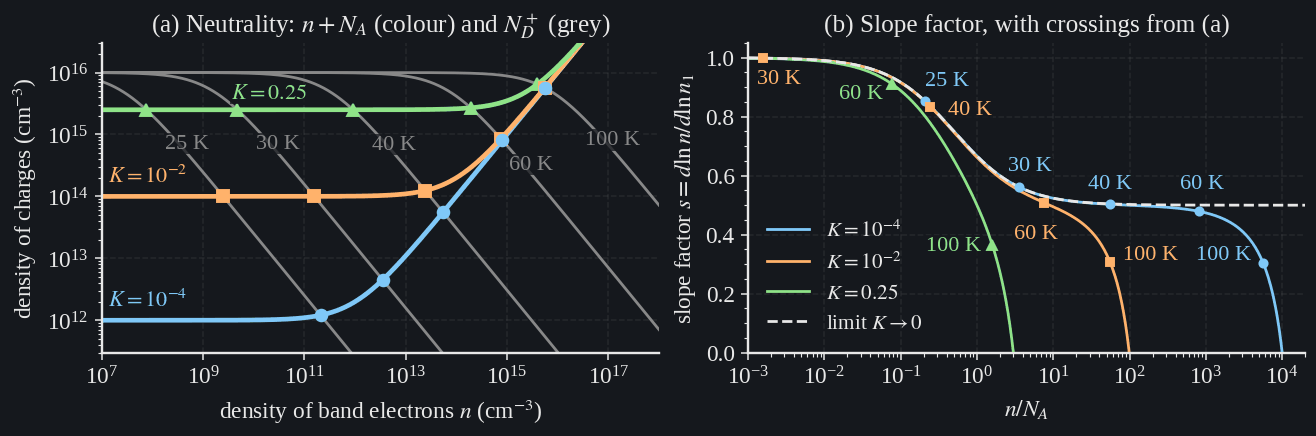

**1. In this model semiconductor, $N_D=10^{16}$ cm$^{-3}$ isolated donors bind electrons by 50 meV, and each of $N_A=KN_D$ acceptors keeps one donor ionized. At 25 K, what does a hundredfold increase in acceptors do to $n$?**

Follow the 25 K line in (a) from blue circle to orange square. It falls as $1/n$, so ionized donors times band electrons stays constant. The marker rises almost a hundredfold; $n$ drops by the same factor.

**2. Why does this change matter so little at 60 K?**

Both markers lie near the diagonal, where heat, not the acceptors, has ionized most of the ionized donors.

**3. In (b), blue at 25 K and orange at 40 K nearly coincide. What do they share?**

Their $n/N_A$. Far below full ionization, this ratio alone sets $s$, the local exponent in $n\propto n_1^s$. Here $n_1(T)$ is the electron density at which half the donors are ionized.

**4. At what temperature would a sample with $K=10^{-3}$ reach $s=0.75$?**

Read $n/N_A$ where the dashed curve passes 0.75, and multiply by $N_A=10^{13}$ cm$^{-3}$. Mark this $n$ in (a) at height $n+N_A$. The point lies just under a third of the way from the 30 K line to the 40 K line: about 32 K. In real samples, fields from charged neighbours could shift this.